# Loss from Fabry–Perot fringe contrast

## Result

A single-mode waveguide of length $L$ lies between two facets, each with modal power reflectivity $R$. When the optical phase is scanned, the transmitted power passes through maxima and minima with the ratio

$$K=\frac{T_{\max}}{T_{\min}}.$$

The power attenuation coefficient of the guide is

$$\boxed{\;\alpha=\frac1L\,\ln\!\left[R\,\frac{\sqrt K+1}{\sqrt K-1}\right]\;}$$

The input and output coupling efficiencies do not appear in this expression, provided that they stay constant during the scan.

## Conventions and premises

The time factor is $e^{-i\omega t}$. The mode amplitude $a$ is normalised so that $|a|^2$ is the power carried by a wave travelling in one direction. The coefficient $\alpha$ refers to power: one passage multiplies the power by $e^{-\alpha L}$ and the amplitude modulus by $e^{-\alpha L/2}$. The value in decibels per unit length is

$$\alpha_{\rm dB}=\frac{10}{\ln 10}\,\alpha .$$

The derivation uses the following premises.

1. **One mode.** The guide is linear and constant in time, and light reaches the detector through one guided mode of one polarisation. Light scattered out of this mode does not return to it.
2. **Two reflectors.** Reflection takes place at the two facets alone. There is no backscattering between them, and no light returns from outside the guide.
3. **Equal passages.** A passage in either direction multiplies the amplitude by
$$p=e^{i\beta L-\alpha L/2},\qquad \alpha\ge 0,$$
where $\beta$ is the real propagation constant.
4. **Facets.** The internal reflection coefficients are $r_1=\sqrt R\,e^{i\theta_1}$ at the input and $r_2=\sqrt R\,e^{i\theta_2}$ at the output, with $0<R<1$. Here $R$ is the fraction of the incident modal power that returns in the same mode.
5. **Coupling.** A source amplitude $a_0$ launches the amplitude $s_{\rm in}a_0$ just inside the input facet. A modal amplitude $a$ arriving at the output facet gives the detected power $|s_{\rm out}a|^2$.
6. **Scan.** The source is monochromatic at each setting, has constant power, and is held there until the field is steady. The scan changes the round-trip phase continuously over at least $2\pi$, while $R$, $\alpha$, $|s_{\rm in}|$ and $|s_{\rm out}|$ stay constant.

## Proof

### Step 1: add the passages

The light that crosses the guide once arrives at the output facet with amplitude $s_{\rm in}a_0\,p$. Each further contribution has made one more round trip. A round trip consists of a reflection at the output, a passage back, a reflection at the input and a passage forward, so it supplies the factor

$$z=r_2\,p\,r_1\,p=r_1r_2p^2 .$$

By linearity the amplitude arriving at the output facet is the sum

$$a_{\rm out}=s_{\rm in}a_0\,p\sum_{m=0}^{\infty}z^m .$$

Insertion of $r_1$, $r_2$ and $p$ gives

$$z=A\,e^{i\varphi},\qquad A=R\,e^{-\alpha L},\qquad \varphi=2\beta L+\theta_1+\theta_2 .$$

The modulus $A$ contains $e^{-\alpha L}$ because a round trip has two passages, each with the amplitude factor $e^{-\alpha L/2}$. It contains $R$ because there are two reflections, each with the amplitude factor $\sqrt R$.

Since $0<R<1$ and $\alpha\ge0$, it follows that $0<A<1$. The geometric series therefore converges:

$$a_{\rm out}=\frac{s_{\rm in}a_0\,p}{1-Ae^{i\varphi}} .$$

### Step 2: form the transmitted power

The transmission is the detected power divided by the source power $|a_0|^2$. With the abbreviation $C=|s_{\rm in}|^2|s_{\rm out}|^2$ and $|p|^2=e^{-\alpha L}$,

$$T(\varphi)=\frac{C\,e^{-\alpha L}}{|1-Ae^{i\varphi}|^2}.$$

The denominator is

$$|1-Ae^{i\varphi}|^2=(1-Ae^{i\varphi})(1-Ae^{-i\varphi})=1+A^2-2A\cos\varphi .$$

Hence

$$T(\varphi)=\frac{C\,e^{-\alpha L}}{1+A^2-2A\cos\varphi}.$$

All coupling factors, including the transmission of the facets, are contained in $C$. The facets need not be lossless, because the proof does not use a relation between their transmission and $1-R$.

### Step 3: find the extrema

Since $A>0$, the denominator is smallest at $\cos\varphi=1$ and largest at $\cos\varphi=-1$. A continuous phase change of at least $2\pi$ reaches both values. Therefore

$$T_{\max}=\frac{C\,e^{-\alpha L}}{(1-A)^2},\qquad
T_{\min}=\frac{C\,e^{-\alpha L}}{(1+A)^2}.$$

In their ratio the common factor $C\,e^{-\alpha L}$ cancels:

$$K=\left(\frac{1+A}{1-A}\right)^2 .$$

This cancellation proves the independence from the coupling efficiencies. The attenuation remains in $K$ through $A$, which compares successive round trips inside the guide.

### Step 4: solve for the attenuation

Because $0<A<1$, the fraction $(1+A)/(1-A)$ is positive, so it equals the positive square root of $K$:

$$\sqrt K=\frac{1+A}{1-A}.$$

Multiplication by $1-A$ and collection of the terms in $A$ give

$$\sqrt K-1=A(\sqrt K+1),\qquad
A=\frac{\sqrt K-1}{\sqrt K+1}.$$

The definition $A=Re^{-\alpha L}$ gives $\alpha L=\ln(R/A)$. Insertion of $A$ yields

$$\alpha=\frac1L\ln\!\left[R\,\frac{\sqrt K+1}{\sqrt K-1}\right],$$

which is the stated result. $\square$

## Consequences

### Admissible fringe ratios

The condition $\alpha\ge0$ is equivalent to $A\le R$. Since $(1+A)/(1-A)$ increases with $A$ on $0<A<1$, this is equivalent to

$$1<K\le K_0,\qquad K_0=\left(\frac{1+R}{1-R}\right)^2 .$$

The upper limit $K_0$ belongs to a guide without attenuation. A reading above $K_0$ contradicts at least one premise or the value used for $R$.

### Form with the normalised contrast

Let the contrast be

$$V=\frac{T_{\max}-T_{\min}}{T_{\max}+T_{\min}}.$$

The extrema from Step 3 give

$$V=\frac{(1+A)^2-(1-A)^2}{(1+A)^2+(1-A)^2}=\frac{2A}{1+A^2}.$$

This is the quadratic equation $VA^2-2A+V=0$. The product of its roots is 1, so the root below 1 is $A=(1-\sqrt{1-V^2})/V$. Its reciprocal is $(1+\sqrt{1-V^2})/V$, and hence

$$\alpha=\frac1L\ln\!\left[R\,\frac{1+\sqrt{1-V^2}}{V}\right].$$

### Unequal facets and two lengths

If the facets have different reflectivities $R_1$ and $R_2$, Step 1 gives $|r_1r_2|=\sqrt{R_1R_2}$. The remaining steps are unchanged, so $R$ in the result is replaced by $\sqrt{R_1R_2}$.

If two guides of lengths $L_1<L_2$ share the same $R$ and $\alpha$, their fringe ratios give $A_1=Re^{-\alpha L_1}$ and $A_2=Re^{-\alpha L_2}$. Division eliminates the reflectivity:

$$\alpha=\frac{\ln(A_1/A_2)}{L_2-L_1}.$$

### Sensitivity to the inputs

At fixed $K$ and $L$, differentiation with respect to $R$ gives $\partial\alpha/\partial R=1/(RL)$. For the dependence on $K$, put $s=\sqrt K$. Then

$$\frac{d}{ds}\ln\frac{s+1}{s-1}=\frac1{s+1}-\frac1{s-1}=-\frac{2}{s^2-1},
\qquad \frac{ds}{dK}=\frac1{2s}.$$

The chain rule gives the first-order change at fixed $L$

$$\delta\alpha=\frac1L\left[\frac{\delta R}{R}-\frac{\sqrt K}{K-1}\,\frac{\delta K}{K}\right].$$

An overestimated reflectivity therefore raises the inferred attenuation, and an overestimated fringe ratio lowers it.

### Constant background light

Suppose that premise 5 is relaxed and that a constant background $T_b>0$, incoherent with the guided light, is added to the transmission. The observed ratio $K'$ then satisfies

$$K'-K=\frac{T_{\max}+T_b}{T_{\min}+T_b}-\frac{T_{\max}}{T_{\min}}
=-\frac{T_b\,(T_{\max}-T_{\min})}{T_{\min}(T_{\min}+T_b)}<0 .$$

Since the inferred $\alpha$ decreases with $K$, such a background makes the attenuation appear too large.

### Fringe period

Let the group index $n_g=c\,d\beta/d\omega$ and the reflection phases be constant over one fringe. With $\omega=2\pi\nu$, the phase $\varphi=2\beta L+\theta_1+\theta_2$ has the slope

$$\frac{d\varphi}{d\nu}=\frac{4\pi n_gL}{c}.$$

A phase change of $2\pi$ thus needs the frequency change

$$\Delta\nu=\frac{c}{2n_gL}.$$

If the scan starts at vacuum wavelength $\lambda$ and proceeds to longer wavelengths, one period ends at $\lambda+\Delta\lambda$, where

$$\frac1\lambda-\frac1{\lambda+\Delta\lambda}=\frac1{2n_gL},\qquad
\Delta\lambda=\frac{\lambda^2}{2n_gL-\lambda}.$$

The last expression requires $2n_gL>\lambda$.

### Finite laser linewidth

Now relax the monochromatic premise. Let the source spectrum be a Lorentzian with full width at half maximum $\delta\nu$ in frequency, and let the detector average the power over this spectrum. The group index, the reflection phases, $C$, $R$ and $\alpha$ are taken as constant across the line, with the Lorentzian extended over the whole frequency axis.

The phase then has a Lorentzian distribution whose half width at half maximum is

$$\gamma=\frac{4\pi n_gL}{c}\,\frac{\delta\nu}{2}=\frac{2\pi n_gL\,\delta\nu}{c}.$$

For $z=Ae^{i\varphi}$, the geometric series gives

$$1+2\sum_{m=1}^{\infty}A^m\cos m\varphi
=\operatorname{Re}\frac{1+z}{1-z}
=\frac{1-A^2}{1+A^2-2A\cos\varphi}.$$

The Fourier transform of the Lorentzian multiplies $\cos m\varphi$ by $e^{-m\gamma}$. Since the series converges absolutely and uniformly in $\varphi$, the average can be taken term by term. It replaces $A^m$ by $B^m$, with $B=Ae^{-\gamma}$, and gives

$$\langle T\rangle=\frac{C\,e^{-\alpha L}}{1-A^2}\,
\frac{1-B^2}{1+B^2-2B\cos\varphi}.$$

The averaged fringe ratio is $[(1+B)/(1-B)]^2$. The boxed formula then returns

$$\alpha_{\rm app}=\frac1L\ln\frac RB=\alpha+\frac{\gamma}{L}
=\alpha+\frac{2\pi n_g\,\delta\nu}{c}.$$

The linewidth adds a positive term to the inferred attenuation, and this term does not depend on the length of the guide.

## Numerical illustration

Consider a model single-mode guide in thick silicon, 1 cm long, scanned near a vacuum wavelength of 1310 nm. Its modal facet reflectivity is assumed to be $R=$ 0.31, and its group index is assumed to be $n_g=$ 3.6.

One fringe then occupies 4.16 GHz, or 0.0238 nm in wavelength. The detected power has a maximum of 0.62 mW and a minimum of 0.20 mW, both given readings at constant source power. The evaluation proceeds as follows.

| Quantity | Value |
|---|---:|
| Fringe ratio $K=T_{\max}/T_{\min}$ | 3.10 |
| Lossless limit $K_0$ | 3.60 |
| Round-trip amplitude factor $A$ | 0.276 |
| Attenuation exponent $\alpha L=\ln(R/A)$ | 0.118 |
| Attenuation coefficient $\alpha$ | 0.118 cm⁻¹ |
| Attenuation $\alpha_{\rm dB}$ | 0.512 dB/cm |

The fringe ratio lies below the lossless limit, so the attenuation is positive.

The factor $\sqrt K/(K-1)$ is 0.838. To first order, a relative error in $K$ therefore changes the result less than an equal relative error in $R$. With an alternative assumed reflectivity of 0.30, the same readings give 0.369 dB/cm.

The inferred attenuation $\alpha_{\rm dB}$ is plotted against the fringe ratio $K$ for a guide length of 1 cm and the two assumed reflectivities, $R=$ 0.31 and $R=$ 0.30. Both curves fall as $K$ grows and cross zero at their lossless limits, $K_0=$ 3.60 and 3.45 respectively. The negative values beyond these limits are inadmissible under the premises.

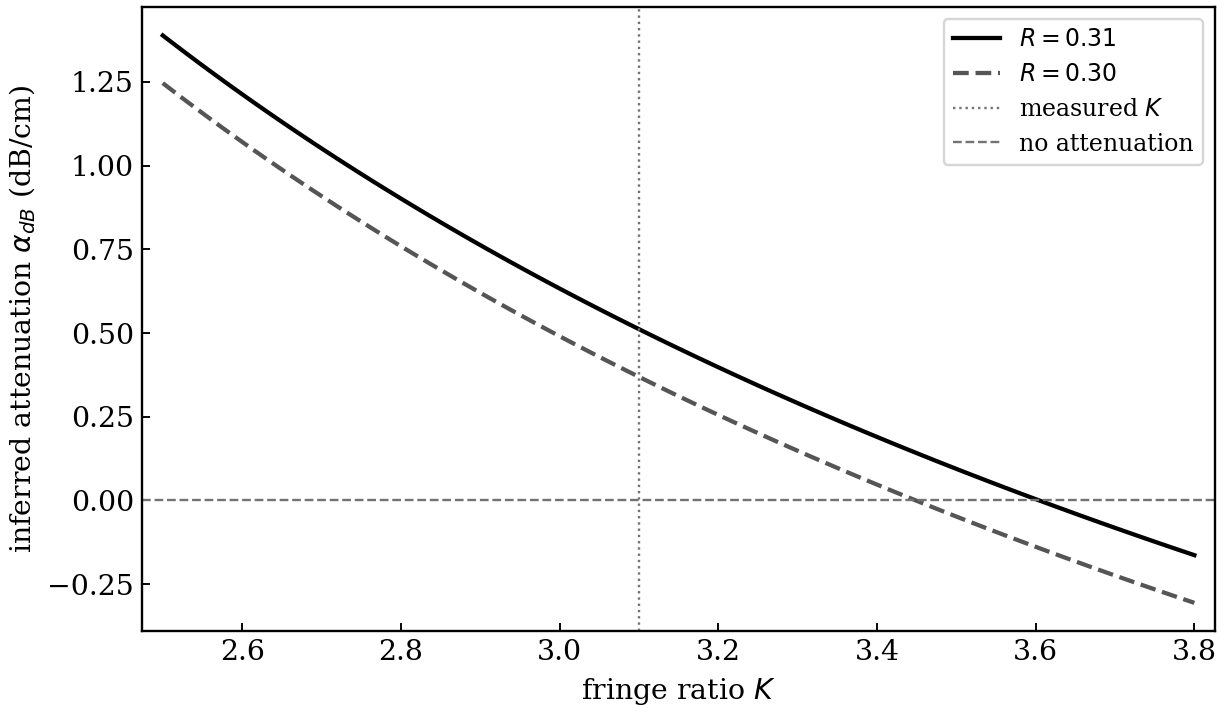

If the laser has a Lorentzian line with an assumed full width of 1 MHz, the linewidth term is 0.00328 dB/cm, which is less than one hundredth of the inferred attenuation. Subtracting it leaves 0.508 dB/cm for the model guide with $R=$ 0.31.